\section{Threshold law for the loss of polar molecules in an electric field}
\label{app:threshold}

In a three-dimensional gas, identical fermionic molecules that are polarised by a static electric field, interact as fixed dipoles with no van der Waals term, and are lost on reaching short range have, in the threshold limit, a loss-rate coefficient proportional to $d^6T$. Here $d$ is the induced dipole moment and $T$ the temperature. One angular basis function is enough to obtain the exponents of this law. Two angular functions give the $1/r^4$ attraction that leads to the $d^2$ law for $s$-wave loss. Both models are solved below, evaluated for two molecular masses, and compared with the threshold law for a general channel.

\subsection{Premises and conventions}

We use SI units and the time dependence $e^{-iEt/\hbar}$. Each molecule has mass $M$, the reduced mass is $\mu=M/2$, and the collision energy is $E=\hbar^2k^2/2\mu$. The field $F$ points along $z$, and the intermolecular vector has length $r$ and makes the angle $\theta$ with the field. The partial waves $|lm\rangle$ are the normalised spherical harmonics of its direction. The premises are the following.
\begin{enumerate}
\item[(i)] Each molecule stays in its field-dressed ground state, with dipole moment $d$ along $z$. The pair interacts as two fixed dipoles at all $r$, with no van der Waals term.
\item[(ii)] All flux that reaches $r\to0$ is lost, and no wave returns from there.
\item[(iii)] The gas is three-dimensional, with a Maxwell distribution of velocities.
\item[(iv)] The threshold limit is taken: $E$ and $k_BT$ are much smaller than the dipolar energy $E_d$ defined below.
\end{enumerate}
By premise (i) the interaction is
\begin{equation}
V_{dd}=-\frac{2D}{r^3}\,Q,\qquad Q=\frac{3\cos^2\theta-1}{2},\qquad D=\frac{d^2}{4\pi\epsilon_0}.
\label{eq:vdd}
\end{equation}
It defines a length and an energy,
\begin{equation}
a_d=\frac{\mu D}{\hbar^2},\qquad E_d=\frac{\hbar^2}{\mu a_d^2},
\label{eq:scales}
\end{equation}
which vary as $d^2$ and $d^{-4}$, respectively.

The smallest model that relates $d$ to the field is a rigid rotor restricted to two states, $J=0$ and $J=1$, both with zero projection on $z$. Let the rotational constant, taken as an energy, be $B$ and the body-fixed dipole moment be $d_0$. The two levels lie at $0$ and $2B$ and are coupled by $-d_0F/\sqrt3$. The lower eigenvalue is $B-(B^2+d_0^2F^2/3)^{1/2}$, and minus its derivative with respect to $F$ is the induced moment,
\begin{equation}
d=\frac{d_0}{\sqrt3}\,\frac{\xi}{\sqrt{1+\xi^2}},\qquad \xi=\frac{d_0F}{\sqrt3\,B}.
\label{eq:induced}
\end{equation}
The field enters the collision through this one quantity.

Let $P_{lm}$ be the transmission probability, that is, the fraction of the flux incoming in the wave $|lm\rangle$ that reaches $r\to0$. The loss cross section, averaged over the direction of incidence, is $g\pi k^{-2}\sum P_{lm}$. Multiplication by the relative velocity $\hbar k/\mu$ gives the rate coefficient
\begin{equation}
K(E)=g\,\frac{\pi\hbar}{\mu k}\sum_{l,m}P_{lm}(E).
\label{eq:rate}
\end{equation}
For identical fermions in the same internal state, antisymmetry restricts the sum to odd $l$ and gives $g=2$. A gas of density $n$ then has $Kn^2/2$ loss events per unit volume and time. Each event removes two molecules, so that $\dot n=-Kn^2$. For molecules in two distinguishable internal states all $l$ contribute, $g=1$, and the collisions between the two states give $\dot n_1=\dot n_2=-Kn_1n_2$.

\subsection{One angular function: the $p$-wave barrier}

For identical fermions we keep the lowest allowed partial wave, $l=1$. Since $Q$ does not depend on the azimuth, it conserves $m$, and the three functions with $l=1$ are uncoupled. With $t=\cos\theta$ their matrix elements are
\begin{equation}
\begin{aligned}
\langle10|Q|10\rangle&=\frac32\int_{-1}^{1}t^2\,\frac{3t^2-1}{2}\,dt=\frac25,\\
\langle1,\pm1|Q|1,\pm1\rangle&=\frac34\int_{-1}^{1}(1-t^2)\,\frac{3t^2-1}{2}\,dt=-\frac15 .
\end{aligned}
\label{eq:elements}
\end{equation}
In the channels $m=\pm1$ the dipolar term is $+2D/5r^3$. The potential rises without bound as $r\to0$, and the admissible solution decays there. Because the radial equation is real, this solution is real up to a constant factor and carries no flux. Hence $P_{1,\pm1}=0$ in the model, and the loss is carried by the single function $|10\rangle$.

In that channel the centrifugal and dipolar terms add up to
\begin{equation}
V(r)=\frac{\hbar^2}{\mu r^2}-\frac{C_3}{r^3},\qquad C_3=\frac45\,\frac{d^2}{4\pi\epsilon_0}.
\label{eq:pot}
\end{equation}
The condition $V'(r_b)=0$ locates the top of the barrier. At that radius the attraction is two thirds of the centrifugal term, so that
\begin{equation}
r_b=\frac{3\mu C_3}{2\hbar^2}=\frac65\,a_d,\qquad
V_b=\frac{\hbar^2}{3\mu r_b^2}=\frac{4\,(\hbar^2/\mu)^3}{27\,C_3^2}=\frac{25}{108}\,E_d .
\label{eq:barrier}
\end{equation}
As the induced moment grows, the barrier moves outward as $d^2$ and falls as $d^{-4}$. Premise (iv) can therefore be written as $E\ll V_b$ and $k_BT\ll V_b$.

\subsection{Transmission in closed form}

The reduced radial function $u(r)$, which is $r$ times the radial wave function, obeys
\begin{equation}
u''+\left(k^2-\frac{2}{r^2}+\frac{\beta_3}{r^3}\right)u=0,\qquad
\beta_3=\frac{2\mu C_3}{\hbar^2}=\frac85\,a_d .
\label{eq:radial}
\end{equation}
Its radial flux $j=(\hbar/\mu)\,\mathrm{Im}(u^*u')$ is independent of $r$. For $k\beta_3\to0$ the inner region $r\ll1/k$ and the outer region $r\gg\beta_3$ overlap. We solve the equation in each and match the solutions in the overlap.

In the inner region $k^2$ is smaller than the centrifugal term by the factor $(kr)^2/2$ and is dropped. The substitution $u=\sqrt r\,f(\zeta)$ with $\zeta=2\sqrt{\beta_3/r}$ turns Eq.~\eqref{eq:radial} into Bessel's equation of order 3,
\begin{equation}
\zeta^2\frac{d^2f}{d\zeta^2}+\zeta\frac{df}{d\zeta}+(\zeta^2-9)f=0 .
\label{eq:bessel}
\end{equation}
The limit $r\to0$ corresponds to $\zeta\to\infty$, where the Hankel function $H_3^{(1)}=J_3+iY_3$ is proportional to $\zeta^{-1/2}e^{i\zeta}$. Its phase increases as $r$ decreases, so it is a wave that travels inward. Premise (ii) thus selects
\begin{equation}
u(r)=\sqrt r\,H_3^{(1)}\!\left(2\sqrt{\beta_3/r}\right).
\label{eq:inner}
\end{equation}
The Wronskian of $J_3$ and $Y_3$ with respect to $\zeta$ is $2/\pi\zeta$, and $d\zeta/dr=-\zeta/2r$. The flux of this solution is therefore
\begin{equation}
j=\frac{\hbar}{\mu}\,r\,\frac{2}{\pi\zeta}\left(-\frac{\zeta}{2r}\right)=-\frac{\hbar}{\pi\mu},
\label{eq:flux}
\end{equation}
where the negative sign means inward flow. For $r\gg\beta_3$ the argument is small, and the leading term $Y_3\simeq-(2/\pi)(2/\zeta)^3$ gives
\begin{equation}
u(r)=-\frac{2i}{\pi}\,\frac{r^2}{\beta_3^{3/2}}\left[1+O\!\left(\frac{\beta_3}{r}\right)\right].
\label{eq:tail}
\end{equation}

In the outer region the dipolar term is smaller than the centrifugal term by the factor $\beta_3/2r$ and is dropped in turn. The solution is a sum of free incoming and outgoing $p$ waves,
\begin{equation}
u=A_{\rm in}h_-+A_{\rm out}h_+,\qquad h_\pm=e^{\pm ikr}\left(\frac{1}{kr}\mp i\right).
\label{eq:outer}
\end{equation}
The incoming part carries a flux of magnitude $(\hbar k/\mu)|A_{\rm in}|^2$. With the Wronskian $W[f_1,f_2]=f_1f_2'-f_1'f_2$ one has $W[h_-,h_+]=2ik$, and so $A_{\rm in}=W[u,h_+]/2ik$. We evaluate this expression at a radius $r_m$ in the overlap, where $u$ has the form \eqref{eq:tail} and $h_+\simeq1/kr$. Since $W[r^2,1/kr]=-3/k$, the radius cancels and
\begin{equation}
A_{\rm in}=\frac{3}{\pi k^2\beta_3^{3/2}} .
\label{eq:ain}
\end{equation}
The terms dropped in the two regions are of relative order $\beta_3/r_m$ and $(kr_m)^2$. With the choice $r_m=\sqrt{\beta_3/k}$ both vanish as $k\beta_3\to0$.

The transmission probability is the absorbed flux \eqref{eq:flux} divided by the incoming flux. Its leading term at threshold is
\begin{equation}
P_{10}=\frac{1}{\pi k|A_{\rm in}|^2}=\frac{\pi}{9}\,(k\beta_3)^3 .
\label{eq:pwave}
\end{equation}
Equations \eqref{eq:barrier} and \eqref{eq:radial} give $E/V_b=(27/32)(k\beta_3)^2$. In terms of the barrier height the result therefore reads
\begin{equation}
P_{10}=p\left(\frac{E}{V_b}\right)^{3/2},\qquad
p=\frac{\pi}{9}\left(\frac{32}{27}\right)^{3/2}=0.450 .
\label{eq:qt}
\end{equation}
The coefficient $p$ is a pure number, independent of the mass and of the dipole moment.

\subsection{The $d^6T$ law}

Inserting Eq.~\eqref{eq:pwave} into Eq.~\eqref{eq:rate} with $g=2$ gives a rate coefficient that is linear in the energy,
\begin{equation}
K(E)=\frac{2\pi^2\hbar}{9\mu}\,k^2\beta_3^3=\frac{4\pi^2}{9\hbar}\,\beta_3^3\,E .
\label{eq:ke}
\end{equation}
By premise (iii) the variable $y=E/k_BT$ has the distribution $(2/\sqrt\pi)\sqrt y\,e^{-y}$, so the mean collision energy is $3k_BT/2$. Transmission probabilities are bounded by 1, and energies outside the threshold range have an exponentially small weight as $k_BT/V_b\to0$. The leading term of the thermal average thus follows from averaging Eq.~\eqref{eq:ke} over all energies:
\begin{equation}
K_p=\frac{2\pi^2}{3}\,\frac{\beta_3^3\,k_BT}{\hbar}
=\frac{3\pi p}{\sqrt2}\,\frac{\hbar^2k_BT}{(\mu V_b)^{3/2}}
=\frac{16}{375\pi}\,\frac{\mu^3d^6\,k_BT}{\epsilon_0^3\hbar^7}.
\label{eq:kp}
\end{equation}
The middle form shows the origin of both powers. The factor $V_b^{-3/2}$ with $V_b\propto d^{-4}$ gives $d^6$. The factor $E^{3/2}$ in the transmission, divided by the $k\propto E^{1/2}$ in Eq.~\eqref{eq:rate}, gives the first power of $T$.

For the two-state rotor of Eq.~\eqref{eq:induced}, the dependence on the field at fixed temperature is described by the logarithmic slope
\begin{equation}
\frac{\partial\ln K_p}{\partial\ln F}=\frac{6}{1+\xi^2}.
\label{eq:slope}
\end{equation}
The rate of the model grows as $F^6$ for $\xi\ll1$ and levels off as the induced moment saturates.

Setting $P_{10}=1$ at every energy in Eq.~\eqref{eq:rate} gives an upper bound on the thermal rate of this channel,
\begin{equation}
K_{\max}=\hbar^2\sqrt{\frac{8\pi}{\mu^3k_BT}},\qquad
\frac{K_p}{K_{\max}}=\frac{3\sqrt\pi}{4}\,p\left(\frac{k_BT}{V_b}\right)^{3/2}.
\label{eq:bound}
\end{equation}
The bound does not depend on $d$, so the growth as $d^6$ cannot continue indefinitely at fixed $T$. Under premise (iv) the ratio in Eq.~\eqref{eq:bound} is much smaller than 1.

\subsection{Two angular functions: $s$-wave loss}

The $s$ wave is open to fermionic molecules when they are in different internal states. We take two such states with the same mass and the same $d$, whose labels do not enter the interaction, and use $g=1$. Because $\langle00|Q|00\rangle=0$, there is no dipolar potential in first order. The operator $Q$ couples $|00\rangle$ to the single function $|20\rangle$, with $\langle00|Q|20\rangle=1/\sqrt5$ and $\langle20|Q|20\rangle=2/7$. With $x=r/a_d$, the sum of the centrifugal and dipolar terms in this basis is
\begin{equation}
\mathsf V_{\rm even}=E_d
\begin{pmatrix}
0&-\dfrac{2}{\sqrt5\,x^3}\\[2ex]
-\dfrac{2}{\sqrt5\,x^3}&\dfrac{3}{x^2}-\dfrac{4}{7x^3}
\end{pmatrix}.
\label{eq:even}
\end{equation}
For $x\gg1$ the lower eigenvalue is minus the square of the coupling divided by the centrifugal gap. It equals $-(4/15)E_d\,x^{-4}$ up to terms of order $x^{-5}$, which is a potential $-C_4/r^4$ with
\begin{equation}
C_4=\frac{4}{15}\,\frac{\mu D^2}{\hbar^2},\qquad
\beta_4=\frac{\sqrt{2\mu C_4}}{\hbar}=\sqrt{\frac{8}{15}}\;a_d .
\label{eq:c4}
\end{equation}
We define the $s$-wave model as the single radial equation with this potential at all $r$. The definition leaves out the higher terms of the eigenvalue and the terms generated by the radial derivatives of the eigenvectors.

At zero energy the equation is $u''+\beta_4^2u/r^4=0$, and its inward-travelling solution is
\begin{equation}
u(r)=r\,e^{i\beta_4/r},\qquad j=-\frac{\hbar\beta_4}{\mu}.
\label{eq:sinner}
\end{equation}
For $r\gg\beta_4$ it tends to $r+i\beta_4$. The free waves are now $h_\pm=e^{\pm ikr}$, again with Wronskian $2ik$. In the overlap $\beta_4\ll r\ll1/k$ one finds $W[u,h_+]\to-1$, so that $|A_{\rm in}|=1/2k$. The ratio of the absorbed to the incoming flux and the resulting rate coefficient are
\begin{equation}
P_{00}=4k\beta_4,\qquad
K_s=\frac{4\pi\hbar\beta_4}{\mu}=\sqrt{\frac{8}{15}}\;\frac{d^2}{\epsilon_0\hbar}.
\label{eq:ks}
\end{equation}
Although $C_4$ is of fourth order in $d$, the rate depends on its square root and grows as $d^2$. It is independent of the temperature, and the mass cancels as well. Dividing Eq.~\eqref{eq:kp} by Eq.~\eqref{eq:ks} gives
\begin{equation}
\frac{K_p}{K_s}=\frac{16\pi\sqrt{30}}{405}\,\frac{k_BT}{V_b}=0.680\,\frac{k_BT}{V_b}.
\label{eq:ratio}
\end{equation}
The small parameter of premise (iv) thus also measures how far the loss of identical fermions is suppressed relative to the $s$-wave loss of distinguishable molecules.

\subsection{Numerical values}

We take model molecules with the masses of the fermionic species $^{6}$Li$^{133}$Cs and $^{23}$Na$^{6}$Li, rounded to $M=139$~u and $M=29$~u, at $T=1.0 \times 10^{-8}$~K. The induced moments $d=0.15$~D and $d=0.3$~D are assumed parameters. The entries of Table~\ref{tab:threshold} are therefore results of the models defined above.

\begin{table}[ht]
\centering
\caption{Dipolar length, barrier and loss-rate coefficients of the models at $T=1.0 \times 10^{-8}$~K, from Eqs.~\eqref{eq:scales}, \eqref{eq:barrier}, \eqref{eq:kp} and \eqref{eq:ks}. The values of $d$ are assumed.}
\label{tab:threshold}
\begin{tabular}{lcccc}
\hline
$M$ (u) & $139$ & $139$ & $29$ & $29$\\
$d$ (D) & $0.15$ & $0.3$ & $0.15$ & $0.3$\\
\hline
$a_d$ (nm) & $23.3$ & $93.4$ & $4.87$ & $19.5$\\
$r_b$ (nm) & $28.0$ & $112$ & $5.85$ & $23.4$\\
$V_b/k_B$ (K) & $2.96 \times 10^{-6}$ & $1.85 \times 10^{-7}$ & $3.26 \times 10^{-4}$ & $2.04 \times 10^{-5}$\\
$k_BT/V_b$ & $0.00337$ & $0.0540$ & $3.06 \times 10^{-5}$ & $4.90 \times 10^{-4}$\\
$K_p$ (cm$^3$/s) & $4.49 \times 10^{-13}$ & $2.87 \times 10^{-11}$ & $4.08 \times 10^{-15}$ & $2.61 \times 10^{-13}$\\
$K_s$ (cm$^3$/s) & $1.96 \times 10^{-10}$ & $7.83 \times 10^{-10}$ & $1.96 \times 10^{-10}$ & $7.83 \times 10^{-10}$\\
\hline
\end{tabular}
\end{table}

Doubling $d$ lowers the barrier by a factor of 16, raises $K_p$ by a factor of 64 and raises $K_s$ by a factor of 4. At equal $d$ and $T$ the heavier molecule has the larger $p$-wave rate, by the cube of the mass ratio, $110$. The largest value of $k_BT/V_b$ in the table, $0.0540$, belongs to the heavier molecule with the larger moment. In that case Eq.~\eqref{eq:qt} gives a transmission of $0.0104$ at the mean collision energy, and $K_p$ is a fraction $0.00751$ of the bound \eqref{eq:bound}.

Identical fermions are lost much more slowly than distinguishable molecules throughout the range of the figure, which shows $K_p$ and $K_s$ against $d$ at $T=1.0 \times 10^{-8}$~K. On the logarithmic axes $K_p$ gives two parallel lines of slope 6, for $M=139$~u and $M=29$~u, whereas $K_s$ is a single line of slope 2 for both masses. The gap narrows as $d$ grows, but at $d=0.3$~D the $p$-wave rate of the heavier molecule is still only a fraction $0.0367$ of $K_s$ and lies well below its bound $K_{\max}$, the horizontal line.

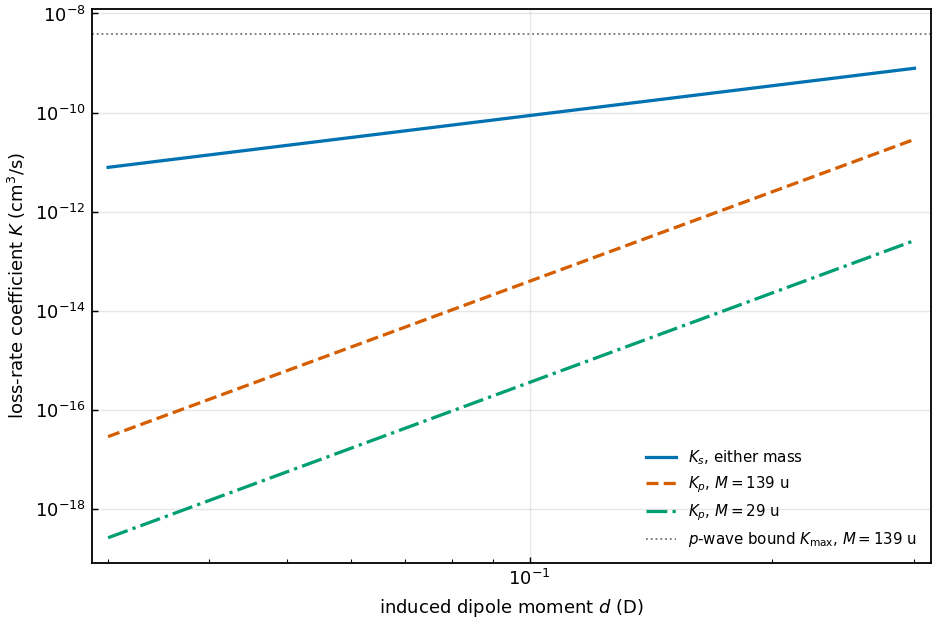

\subsection{Comparison with the general statement}

Both models are cases of a single channel with angular momentum $l$ and attraction $-C_q/r^q$, where $q>2$. Define the length $\beta_q$ by $\beta_q^{\,q-2}=2\mu C_q/\hbar^2$. The inward-travelling solution at zero energy is
\begin{equation}
u=\sqrt r\,H_\nu^{(1)}\!\left[\frac{2}{q-2}\left(\frac{\beta_q}{r}\right)^{(q-2)/2}\right],\qquad \nu=\frac{2l+1}{q-2}.
\label{eq:geninner}
\end{equation}
Its flux is $-(q-2)\hbar/\pi\mu$, and at large $r$ it tends to $-(i/\pi)\Gamma(\nu)(q-2)^\nu\beta_q^{-l-1/2}r^{l+1}$. The free outgoing wave behaves as $(2l-1)!!/(kr)^l$ for $kr\ll1$, with $(-1)!!=1$. The same Wronskian matching as before gives
\begin{equation}
P_l=c_{lq}\,(k\beta_q)^{2l+1},\qquad
c_{lq}=\frac{4\pi}{[(2l+1)!!]^2\,\Gamma(\nu)^2\,(q-2)^{2\nu-1}} .
\label{eq:general}
\end{equation}
The power of $k$ is that of Wigner's threshold law. The values $c_{13}=\pi/9$ and $c_{04}=4$ reproduce Eqs.~\eqref{eq:pwave} and \eqref{eq:ks}. By Eq.~\eqref{eq:rate} the thermal rate at fixed mass is proportional to $C_q^{\,\nu}\,T^l$. For the $p$ wave $\nu=3$ and $C_3\propto d^2$, which gives $d^6T$. For the $s$ wave $\nu=1/2$ and $C_4\propto d^4$, which gives $d^2$.

For $l\ge1$ the channel has a barrier of height
\begin{equation}
V_b=\frac{\hbar^2v_{lq}}{2\mu\beta_q^2},\qquad
v_{lq}=l(l+1)\,\frac{q-2}{q}\left[\frac{2l(l+1)}{q}\right]^{2/(q-2)} .
\label{eq:genbarrier}
\end{equation}
Eliminating $\beta_q$ from Eq.~\eqref{eq:general} gives the quantum threshold law in its general form,
\begin{equation}
P_l=c_{lq}\,v_{lq}^{\,l+1/2}\left(\frac{E}{V_b}\right)^{l+1/2}.
\label{eq:genqt}
\end{equation}
With $v_{13}=32/27$ this is Eq.~\eqref{eq:qt}. If the coefficient is instead fixed by requiring the power law to reach 1 at the top of the barrier, the $p$-wave transmission becomes $(E/V_b)^{3/2}$. That prescription has the same powers of $d$, $\mu$ and $T$ as the solved model, and its rate is larger by the factor $1/p=2.22$. For $l=0$ there is no barrier, and Eq.~\eqref{eq:general} applies directly.

The exponents can also be obtained without restricting the basis to one or two functions. For any finite set of partial waves with given $m$ and parity, the coupled radial equations in the variable $x=r/a_d$ are
\begin{equation}
-\frac{d^2u_l}{dx^2}+\frac{l(l+1)}{x^2}\,u_l-\frac{4}{x^3}\sum_{l'}\langle lm|Q|l'm\rangle\,u_{l'}=(ka_d)^2\,u_l .
\label{eq:coupled}
\end{equation}
Premise (ii) prescribes inward waves at $x\to0$ along the eigenvectors of $Q$ with positive eigenvalue, and the solution is taken to be regular along the others. These conditions contain no length. The summed transmission is therefore a function of the single variable $ka_d$. If it follows Wigner's law for the lowest partial wave $l$ of the set, it begins as $c\,(ka_d)^{2l+1}$ with a pure number $c>0$, and the thermal rate is
\begin{equation}
K=g\pi c\,\frac{\hbar}{\mu}\,a_d^{2l+1}\langle k^{2l}\rangle\;\propto\;\mu^{3l}\,d^{\,4l+2}\,T^{\,l}.
\label{eq:scaling}
\end{equation}
Sets that have the same lowest $l$ and follow Wigner's law with $c>0$ thus share these exponents. The two solved models have this form, with $c=(\pi/9)(8/5)^3=1.43$ for $l=1$ and $c=4\sqrt{8/15}=2.92$ for $l=0$.

The barrier behaves in the same way when the basis is enlarged. Adding $|30\rangle$ to $|10\rangle$, with $\langle10|Q|30\rangle=3\sqrt{21}/35$ and $\langle30|Q|30\rangle=4/15$, gives
\begin{equation}
\mathsf V_{\rm odd}=E_d
\begin{pmatrix}
\dfrac{1}{x^2}-\dfrac{4}{5x^3}&-\dfrac{6\sqrt{21}}{35x^3}\\[2ex]
-\dfrac{6\sqrt{21}}{35x^3}&\dfrac{6}{x^2}-\dfrac{8}{15x^3}
\end{pmatrix}.
\label{eq:odd}
\end{equation}
The lower eigenvalue has its maximum at $x=1.37$, with height $0.188\,E_d$. This is $0.814$ times the height in Eq.~\eqref{eq:barrier} for every $d$ and $\mu$, so the barrier remains proportional to $d^{-4}$.

The role of premise (ii) follows from relaxing it in the one-function model. Let a wave return from short range with amplitude $\eta$, where $|\eta|<1$, so that $H_3^{(1)}$ in Eq.~\eqref{eq:inner} is replaced by $H_3^{(1)}+\eta H_3^{(2)}$, with $H_3^{(2)}=J_3-iY_3$. The absorbed flux is multiplied by $1-|\eta|^2$. The coefficient of $r^2$ in Eq.~\eqref{eq:tail}, and with it $A_{\rm in}$, is multiplied by $1-\eta$. As $k\beta_3\to0$ at fixed $\eta$, the leading term of the transmission becomes
\begin{equation}
P_{10}=\frac{\pi}{9}\,(k\beta_3)^3\,\frac{1-|\eta|^2}{|1-\eta|^2}.
\label{eq:partial}
\end{equation}
For an energy-independent $\eta$, the leading term of the rate as $T\to0$ at fixed $\eta$ is still linear in $T$, and this term is still proportional to $d^6$ if $\eta$ is also independent of $d$. The last factor in Eq.~\eqref{eq:partial} is the Poisson kernel, whose mean over the phase of $\eta$ at fixed modulus is 1. A uniform average of the leading term of the rate over that phase therefore returns Eq.~\eqref{eq:kp}, including its coefficient.